# Where can a simple formula replace the exact G of a diblock melt?

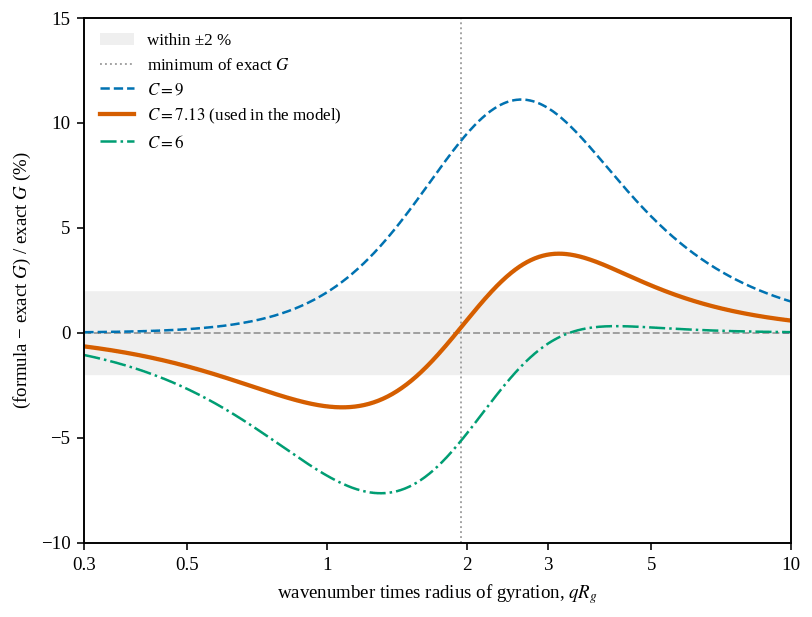

**Question**

I'm working with a symmetric AB diblock melt and want to replace the exact Gaussian-chain $G$ by

$$G \approx 2x + \frac{24}{x} + C, \qquad x = (qR_g)^2.$$

Here $G$ is the entropic part of the quadratic cost of a composition wave, per chain. I can accept 2 % error. Over what range of $qR_g$ may I use the formula, and with which $C$?

**Answer**

For wavenumbers around the minimum of $G$, use $C = 7.13$ **from about $qR_g = 1.6$ to 2.3**. Those are the two places where the solid orange curve enters and leaves the grey band on its way up through zero.

Outside that window, change the constant. Expanding the exact $G$ shows why:

- for small $x$, $G \to 24/x + 9$
- for large $x$, $G \to 2x + 6$

So the constant term itself drifts from 9 to 6 as you go from long to short waves. That is why the blue curve hugs zero on the left and the teal one on the right. $C = 7.13$ is a compromise, chosen so that the formula has the same minimum value as the exact $G$.

For a 2 % tolerance, this gives a working rule:

| Region | Choice |
|---|---|
| left of the point where blue leaves the band | $C = 9$ |
| from there to 1.6 | exact $G$ |
| 1.6 to 2.3 | $C = 7.13$ |
| 2.3 to 2.5 | exact $G$ |
| above 2.5 | $C = 6$ |

Read the first boundary off the blue curve. Between it and 1.6, none of the three curves lies in the band. If you need one constant for the whole plotted range, look at the two extremes of the orange curve: they set the tolerance you would have to accept.

**Check which quantity needs the 2 %**

If you want the scattering intensity in the disordered melt, the band is too generous. In the incompressible mean-field (RPA) theory, the intensity goes as

$$S(q) \propto \frac{1}{G - 2\chi N},$$

where $\chi$ is the interaction parameter and $N$ the chain length. Subtracting $2\chi N$ leaves the absolute error in $G$ unchanged but makes the remaining number smaller.

Take $\chi N = 8$ as an example. The minimum of $G$ is 20.99, so the denominator there is $20.99 - 16 = 4.99$. A relative error in $G$ is magnified by

$$\frac{20.99}{4.99} \approx 4.2.$$

A 2 % error in $G$ therefore becomes about 8 % in the denominator. To hold the intensity to roughly 2 %, you need $G$ to about 0.5 %. Follow the orange curve through zero with that narrower limit, and the usable window shrinks to **a little above 1.8 to a little below 2**. Closer to the spinodal, at $\chi N = 10.495$, it shrinks further.

**If you want the peak position, don't tune C**

Look closely at where the orange curve crosses zero relative to the dotted line. The crossing is slightly to one side, and that offset carries information. The two minima have equal height, so if they also sat at the same $q$, the error would be zero exactly on the dotted line. Instead, the formula is already a little too high there: its own minimum lies elsewhere.

Setting the derivative of $2x + 24/x + C$ to zero gives $x = \sqrt{12}$, or $qR_g = 1.861$, whatever the value of $C$. The exact minimum is at 1.945. Since the period is $2\pi/q$, the formula makes the period at the spinodal too long by a factor

$$\frac{1.945}{1.861} = 1.045.$$

Changing $C$ can repair the height of the minimum, but never this 4.5 %. For a peak position, minimize the exact function:

$$G(x) = \frac{2x^2}{x - 3 + 4e^{-x/2} - e^{-x}}.$$